# Appendix A. The Davis wire-length distribution

The distribution of wire lengths in a square array of logic gates is the product of two factors: the expected number of wires between two gates a given distance apart, and the number of gate pairs that the array holds at that distance. The first factor is obtained below from Rent's rule and a balance of terminals, the second from a count on the lattice. Their product is normalised to the total number of wires and then used to assign the wires of a model processor to wiring levels.

## A.1 Conventions and premises

The array has $N=L^2$ gates on the sites of a square lattice of pitch $a$, with $L\ge 2$ gates along each side. Two gates whose coordinates differ by $x$ and $y$ pitches are at the Manhattan distance $m=|x|+|y|$. A wire between them has the physical length $ma$.

A *wire* is a connection with two ends. It joins two distinct gates, or one gate and the exterior of the array. A net with one driver and several receivers is counted as one wire per receiver. The distribution refers to the internal wires, which have both ends in the array.

A *block* is a set of gates. Its terminal count $T(X)$ is the number of wires with one end in the block $X$ and the other end outside it. For disjoint blocks, $W(X,Y)$ is the number of wires with one end in $X$ and the other in $Y$. All counts are expectation values over an ensemble of placed circuits, so they need not be integers, and a linear relation that holds in each circuit holds for them too.

The model is defined by five premises.

**P1. Rent's rule.** The Rent value of the terminal count of a block of $n$ gates is

$$
T_R(n)=k\,n^{p},\qquad k>0,\quad 0<p<1. \tag{A1}
$$

A single gate has $k$ terminals, and the whole array has $kN^p$.

**P2. Closure.** The number of wires between a gate and the gates at distance $m$ from it is estimated on an unbounded lattice, by inserting Rent values for the four blocks constructed in Section A.3. It is shared equally among those gates. This rule defines the number of wires per pair, $w(m)$. It does not assert that a network with these pair counts obeys (A1) for every block.

**P3. Homogeneity.** In the finite array, the expected number of wires between two gates at distance $m$ is proportional to $w(m)$, with one factor common to all pairs, wherever they lie.

**P4. Continuum form.** The length $m$ is treated as a continuous variable on $1\le m\le 2L$. Over this whole interval, $w(m)$ is replaced by its leading term at large $m$, and the number of pairs by its terms of highest total degree in $m$ and $L$.

**P5. Normalisation.** The common factor is fixed so that the distribution integrates to the number of internal wires implied by P1.

## A.2 Balance of terminals

Let $A$, $B$ and $C$ be disjoint blocks, and let $O$ stand for everything else, including the exterior. Write $AB$ for the union of $A$ and $B$, and likewise for other unions. Sorting the wires that leave a block by the places of their two ends gives

$$
\begin{aligned}
T(AB)&=W(A,C)+W(A,O)+W(B,C)+W(B,O),\\
T(BC)&=W(A,B)+W(A,C)+W(B,O)+W(C,O),\\
T(B)&=W(A,B)+W(B,C)+W(B,O),\\
T(ABC)&=W(A,O)+W(B,O)+W(C,O).
\end{aligned}
$$

Add the first two lines and subtract the last two. The term $W(B,O)$ enters twice with each sign. The terms $W(A,B)$, $W(B,C)$, $W(A,O)$ and $W(C,O)$ enter once with each sign. What remains is $2W(A,C)$, so

$$
W(A,C)=\tfrac12\left[T(AB)+T(BC)-T(B)-T(ABC)\right]. \tag{A2}
$$

This identity expresses the wiring between two blocks through terminal counts, which are the quantities that Rent's rule supplies.

A similar balance gives the number $I$ of internal wires. The $N$ gates carry $kN$ wire ends in all. An internal wire accounts for two of them, and each of the $kN^p$ wires to the exterior accounts for one. Hence $kN=2I+kN^p$, or

$$
I=\frac{k}{2}\,N\left(1-N^{p-1}\right). \tag{A3}
$$

## A.3 Wires per pair of gates

Place a gate at the origin of the unbounded lattice. Call a site $(x,y)$ *forward* of it if $y>0$, or if $y=0$ and $x>0$. Reversing a nonzero displacement turns a forward one into one that is not forward, and conversely. Of any two gates, therefore, one is forward of the other, and counting forward connections counts each wire once.

The forward sites at distance $j$ are $(j,0)$, $(0,j)$, and two sites in each of the rows $y=1,\dots,j-1$. Their number is $2+2(j-1)=2j$. For a chosen distance $m$, define three blocks:

- $A$ is the gate at the origin;
- $B$ contains the forward gates at distances $1$ to $m-1$;
- $C$ contains the forward gates at distance $m$.

Their sizes are

$$
N_A=1,\qquad N_B=\sum_{j=1}^{m-1}2j=m(m-1),\qquad N_C=2m. \tag{A4}
$$

For $m=1$ the block $B$ is empty and its Rent value is zero. By P2, the four terminal counts in (A2) are replaced by their Rent values:

$$
W(A,C)=\frac{k}{2}\left[(N_B+1)^p+(N_B+N_C)^p-N_B^{\,p}-(N_B+N_C+1)^p\right].
$$

Introduce the increment $g(n)=(n+1)^p-n^p$. The bracket is then $g(N_B)-g(N_B+N_C)$, with $N_B+N_C=m(m+1)$. Dividing among the $2m$ gates of $C$ gives the number of wires per pair,

$$
w(m)=\frac{k}{4m}\left[g\big(m(m-1)\big)-g\big(m(m+1)\big)\right]. \tag{A5}
$$

The second argument at distance $m$ equals the first argument at distance $m+1$, so the sum over shells telescopes:

$$
\sum_{m=1}^{m_*}2m\,w(m)=\frac{k}{2}\left[g(0)-g\big(m_*(m_*+1)\big)\right]\;\longrightarrow\;\frac{k}{2}
\qquad(m_*\to\infty). \tag{A6}
$$

Here $g(0)=1$, and $0<g(n)\le p\,n^{p-1}$ tends to zero because $p<1$. The opposite half of the lattice contributes another $k/2$. The pair count (A5) thus gives each gate $k$ wire ends, as P1 requires.

## A.4 The power law at large distance

The increment can be written as

$$
g(n)=p\int_0^1 (n+u)^{p-1}\,du .
$$

The difference of two increments is minus the integral of $g'$ between their arguments, so

$$
g(N_B)-g(N_B+N_C)=p(1-p)\int_0^{2m}\!dv\int_0^1\!du\;(N_B+u+v)^{p-2}. \tag{A7}
$$

The right-hand side is positive for $0<p<1$, and hence $w(m)>0$.

Put $N_B+u+v=m^2+\delta$, where $\delta=u+v-m$. Let angle brackets denote the average over the rectangle of integration, whose area is $2m$. Equations (A5) and (A7) give

$$
w(m)=\frac{k}{2}\,p(1-p)\,m^{2p-4}\left\langle\left(1+\frac{\delta}{m^2}\right)^{p-2}\right\rangle .
$$

In this average $u$ has mean $1/2$ and variance $1/12$, while $v-m$ is independent of $u$, symmetric about zero, and has variance $m^2/3$. It follows that

$$
\langle\delta\rangle=\frac12,\qquad \langle\delta^2\rangle=\frac{m^2+1}{3},\qquad \langle\delta^3\rangle=O(m^2).
$$

Since $|\delta|\le m+1$, the binomial series converges for $m\ge2$, and its terms from the fourth power onward are $O(m^{-4})$. The average is therefore

$$
1+\frac{p-2}{2m^2}+\frac{(p-2)(p-3)}{6m^2}+O(m^{-4}).
$$

Combining the two terms in $m^{-2}$ yields

$$
w(m)=\frac{k}{2}\,p(1-p)\,m^{2p-4}\left[1-\frac{p(2-p)}{6m^2}+O(m^{-4})\right]. \tag{A8}
$$

The exponent $2p-4$ arises in two steps. The four-term balance takes a second difference of $n^p$, which leaves $n^{p-2}$, and the number $n$ of gates enclosed at distance $m$ grows as $m^2$.

## A.5 Number of gate pairs at a given distance

Return to the finite array. A displacement $(x,y)$ can be placed in it in $(L-|x|)(L-|y|)$ ways if $|x|\le L$ and $|y|\le L$, and in no way otherwise. The number $M_{\rm lat}(m)$ of unordered pairs at distance $m$ is the sum of this count over the forward displacements of length $m$.

**Distances $1\le m\le L$.** Each pair of magnitudes $(|x|,|y|)=(j,m-j)$ with $1\le j\le m-1$ occurs twice, once for each sign of $x$. The two displacements along the axes have equal counts, $L(L-m)$, and together they supply a doubled term $j=0$. Thus

$$
M_{\rm lat}(m)=2\sum_{j=0}^{m-1}(L-j)(L-m+j)=2\sum_{j=0}^{m-1}\left[L(L-m)+j(m-j)\right].
$$

The sums of the first and second powers of the integers give

$$
\sum_{j=0}^{m-1}j(m-j)=\frac{m^2(m-1)}{2}-\frac{(m-1)m(2m-1)}{6}=\frac{m^3-m}{6}, \tag{A9}
$$

and so

$$
M_{\rm lat}(m)=\frac{m^3}{3}-2Lm^2+2L^2m-\frac{m}{3}. \tag{A10}
$$

**Distances $L\le m\le 2L-2$.** The displacements along the axes no longer contribute. A nonzero term needs $j\le L-1$ and $m-j\le L-1$. Set $d=2L-m$ and $j'=L-j$. The count of placements becomes $j'(d-j')$, with $j'$ running from $1$ to $d-1$. By (A9),

$$
M_{\rm lat}(m)=2\sum_{j'=1}^{d-1}j'(d-j')=\frac{(2L-m)^3}{3}-\frac{2L-m}{3}. \tag{A11}
$$

At $m=L$ both expressions equal $(L^3-L)/3$. Summed over all distances, they give $N(N-1)/2$, the number of ways to choose two gates.

Premise P4 keeps the terms of third degree:

$$
M(m)=
\begin{cases}
\dfrac{m^3}{3}-2Lm^2+2L^2m, & m\le L,\\[2ex]
\dfrac{(2L-m)^3}{3}, & L\le m\le 2L.
\end{cases} \tag{A12}
$$

On the first branch, $M/m$ decreases with $m$ to the value $L^2/3$ at $m=L$. The omitted term $m/3$ is therefore at most the fraction $1/L^2$ of $M$. On the second branch the omitted term is the fraction $1/(2L-m)^2$ of $M$. The two branches meet at $m=L$ with the common value $L^3/3$ and the common slope $-L^2$.

## A.6 The distribution and its normalisation

Let $i(m)\,dm$ be the expected number of internal wires with lengths between $m$ and $m+dm$. Expectation values add, so P3 makes $i(m)$ proportional to the number of pairs times the number of wires per pair. By P4 these factors are $M(m)$ and a constant times $m^{2p-4}$. Collecting the constants into one amplitude $K$ and writing $L=\sqrt N$ gives the Davis distribution:

$$
\boxed{\;
i(m)=K\,m^{2p-4}\times
\begin{cases}
\dfrac{m^3}{3}-2\sqrt N\,m^2+2Nm, & 1\le m<\sqrt N,\\[2ex]
\dfrac{\left(2\sqrt N-m\right)^3}{3}, & \sqrt N\le m\le 2\sqrt N.
\end{cases}\;} \tag{A13}
$$

It holds under P1–P5 for $0<p<1$. The first branch can be rewritten as

$$
i(m)=2NK\,m^{2p-3}\left(1-\frac{m}{L}+\frac{m^2}{6L^2}\right).
$$

For $m\ll L$ the distribution is thus a power law with exponent $2p-3$. The extra power of $m$ relative to (A8) comes from the $2m$ forward partners of each gate. The bracket accounts for the partners lost at the edges of the array.

To find $K$ and the mean length, define

$$
J(s,\xi)=\int_1^{\xi}M(m)\,m^{s-4}\,dm,\qquad Z(s)=J(s,2L).
$$

The number of wires shorter than $\xi$ is $KJ(2p,\xi)$, and their summed length in pitches is $KJ(2p+1,\xi)$. For $\xi\le L$, integration term by term gives

$$
J(s,\xi)=\frac{\xi^{s}-1}{3s}-2L\,\frac{\xi^{s-1}-1}{s-1}+2L^2\,\frac{\xi^{s-2}-1}{s-2}. \tag{A14}
$$

On the second branch, expand $(2L-m)^3=8L^3-12L^2m+6Lm^2-m^3$. Then

$$
\int_L^{2L}M\,m^{s-4}\,dm=\frac{L^s}{3}\left[8\,\frac{2^{s-3}-1}{s-3}-12\,\frac{2^{s-2}-1}{s-2}+6\,\frac{2^{s-1}-1}{s-1}-\frac{2^s-1}{s}\right].
$$

Add this to (A14) taken at $\xi=L$, and collect the coefficient of $L^s$. Its terms that contain $2^s$ are

$$
\frac{2^s}{3}\left[\frac{1}{s-3}-\frac{3}{s-2}+\frac{3}{s-1}-\frac1s\right]=\frac{2^{s+1}}{s(s-1)(s-2)(s-3)},
$$

and its other terms are

$$
\frac{2}{3s}-\frac{4}{s-1}+\frac{6}{s-2}-\frac{8}{3(s-3)}=-\frac{4(s+1)}{s(s-1)(s-2)(s-3)}.
$$

Including the contributions of the lower limit $m=1$,

$$
Z(s)=\frac{2^{s+1}-4(s+1)}{s(s-1)(s-2)(s-3)}\,L^s-\frac{1}{3s}+\frac{2L}{s-1}-\frac{2L^2}{s-2}. \tag{A15}
$$

For $p=1/2$ the required arguments are $s=1$ and $s=2$, where denominators vanish. The defining integrals are continuous in $s$, so (A14) and (A15) are then to be read as limits.

Premise P5 demands $KZ(2p)=I$. With (A3),

$$
K=\frac{k\,N\left(1-N^{p-1}\right)}{2\,Z(2p)}. \tag{A16}
$$

For $N\to\infty$ at fixed $p$, the term in $L^2$ dominates $Z(2p)$, because $2p<2$. Hence $Z(2p)\sim N/(1-p)$ and $K\to k(1-p)/2$.

This limit is $1/p$ times the coefficient in (A8). The factor follows from P4 and P5. The leading term of (A8), integrated over the forward shells from $m=1$, gives

$$
\int_1^\infty 2m\,\frac{k}{2}\,p(1-p)\,m^{2p-4}\,dm=\frac{kp}{2}
$$

wires per gate, whereas the lattice sum (A6) gives $k/2$. Normalisation restores the total by raising the density at all lengths by the same factor. Absolute wire counts from (A13) include this factor, and ratios of counts are independent of it.

## A.7 Mean wire length

The amplitude cancels from the mean length, which in units of the pitch is

$$
\bar m=\frac{Z(2p+1)}{Z(2p)}. \tag{A17}
$$

Its behaviour at large $N$ is set by the competition between $L^{2p+1}$ and $L^2$ in the numerator. For $p<1/2$ the last term of (A15) dominates, and $Z(2p+1)\sim 2L^2/(1-2p)$. For $p=1/2$ the integrand contains $2L^2/m$, which yields $2L^2\ln L$, while the other terms are $O(L^2)$. For $p>1/2$ the first term of (A15) dominates. Dividing each by $Z(2p)\sim L^2/(1-p)$ gives

$$
\bar m\sim
\begin{cases}
\dfrac{2(1-p)}{1-2p}, & p<\tfrac12,\\[2ex]
\tfrac12\ln N, & p=\tfrac12,\\[1ex]
\dfrac{2p+2-4^p}{p\,(4p^2-1)}\,N^{p-1/2}, & p>\tfrac12.
\end{cases} \tag{A18}
$$

For $p>1/2$ the wire length per gate, $Ia\bar m/N$, therefore grows without bound as the array is enlarged at fixed gate pitch.

## A.8 Illustration: copper levels of a ten-million-gate processor

Take a model processor with $N$ = 10⁷ gates. Assume a Rent exponent $p$ = 0.6, a terminal count per gate $k$ = 4, and a gate pitch $a$ = 2 µm. In the continuum form $L$ is a real parameter, here 3162. The side of the array is 6.32 mm, and the distribution ends at the length $2La$ = 12.6 mm.

Equation (A3) gives 2.00 × 10⁷ internal wires. Equations (A15) and (A16) give $K$ = 0.804, which is 1.67 times the coefficient in (A8). By (A17) the mean length is 13.2 pitches, and the total wire length is 528 m.

The wiring levels are grouped into three tiers, $\nu=1,2,3$, with assumed wire pitches $P_\nu$ of 100, 400 and 1600 nm. A line has width $P_\nu/2$ and thickness $\gamma P_\nu/2$, with an assumed aspect ratio $\gamma$ = 2. The copper is represented by a model conductor with an assumed resistivity $\rho$ = 3 × 10⁻⁸ Ω m and an assumed capacitance per length $c$ = 200 pF/m, both the same in all tiers. The results below are those of this model.

The resistance per length is $r_\nu=4\rho/(\gamma P_\nu^2)$. Take each line to be uniform, without repeaters, driven by an ideal source and open at its far end. Its Elmore delay is the sum, over the elements of resistance, of each element times the capacitance beyond it. For a line of length $\ell$,

$$
t_E=\int_0^{\ell}r_\nu\,c\,(\ell-z)\,dz=\frac{2\rho c\,\ell^2}{\gamma P_\nu^2}.
$$

Assume a delay budget $\tau$ = 400 ps for the line itself. The condition $t_E\le\tau$ limits the length in tier $\nu$, in gate pitches, to

$$
m_\nu=\frac{P_\nu}{a}\sqrt{\frac{\gamma\tau}{2\rho c}}. \tag{A19}
$$

The three limits are 408, 1633 and 6532. The first two lie below $L$, so (A14) applies to them. The third exceeds $2L$, so the top tier meets the budget for every wire.

The plot below shows the distribution (A13) for $N$ = 10⁷, $p$ = 0.6 and $k$ = 4, together with its short-wire power law of exponent $2p-3$ = −1.8; the limits $m_1$ and $m_2$ and the side $L$ are marked. The distribution stays close to the power law up to $m_1$, where it still has 87 % of that value. Beyond this the loss of partners at the edges of the array lowers it to 53 % of the power law at $m_2$ and to one sixth at $L$, after which it falls steeply towards zero at $2L$.

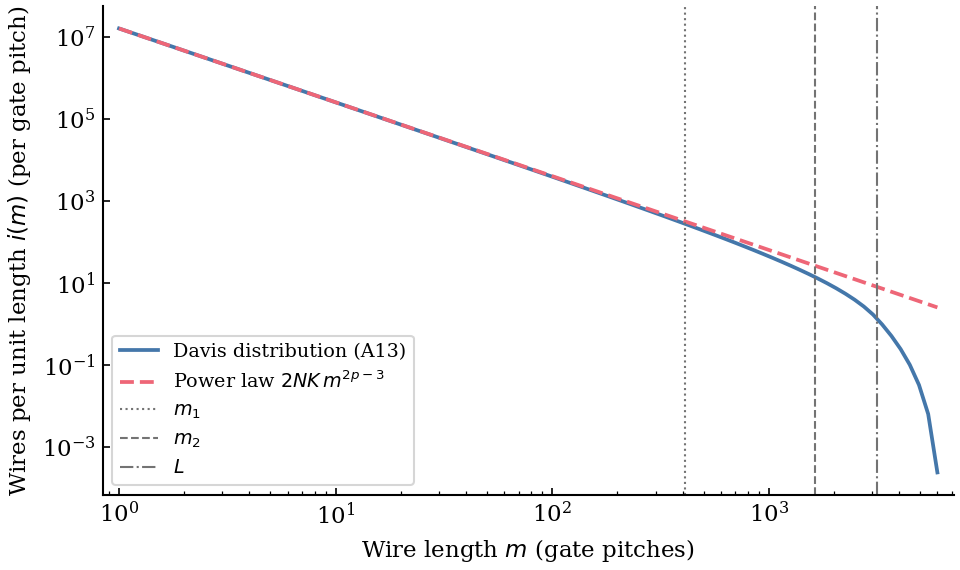

Assign each wire to the finest tier that meets the budget. The boundaries of the tiers are then $\xi_0=1$, $\xi_1=m_1$, $\xi_2=m_2$ and $\xi_3=2L$. The number of wires $I_\nu$ in a tier and their summed length $D_\nu$ are

$$
\begin{aligned}
I_\nu&=K\left[J(2p,\xi_\nu)-J(2p,\xi_{\nu-1})\right],\\
D_\nu&=aK\left[J(2p+1,\xi_\nu)-J(2p+1,\xi_{\nu-1})\right].
\end{aligned} \tag{A20}
$$

A wire occupies a strip as wide as its pitch, so the tier needs the area $P_\nu D_\nu$. Assume that the fraction $\eta$ = 0.5 of the array area $Na^2$ is usable on each level. The demand of the tier, measured in levels, is

$$
\lambda_\nu=\frac{P_\nu D_\nu}{\eta Na^2}. \tag{A21}
$$

Each tier is given the smallest whole number of levels that covers its demand.

| Tier | Wire pitch (nm) | Longest wire (mm) | Wires $I_\nu$ | Length $D_\nu$ (m) | Demand $\lambda_\nu$ | Levels |
|---|---|---|---|---|---|---|
| 1 | 100 | 0.816 | 1.99 × 10⁷ | 363 | 1.81 | 2 |
| 2 | 400 | 3.27 | 8.41 × 10⁴ | 124 | 2.49 | 3 |
| 3 | 1600 | 12.6 | 9050 | 40.6 | 3.25 | 4 |

The assignment calls for 9 levels. The finest tier takes 99.5 % of the wires and 68.7 % of their length. The top tier takes fewer than one wire in a thousand and less than a tenth of the length, yet its wide pitch gives it the largest demand for area of the three.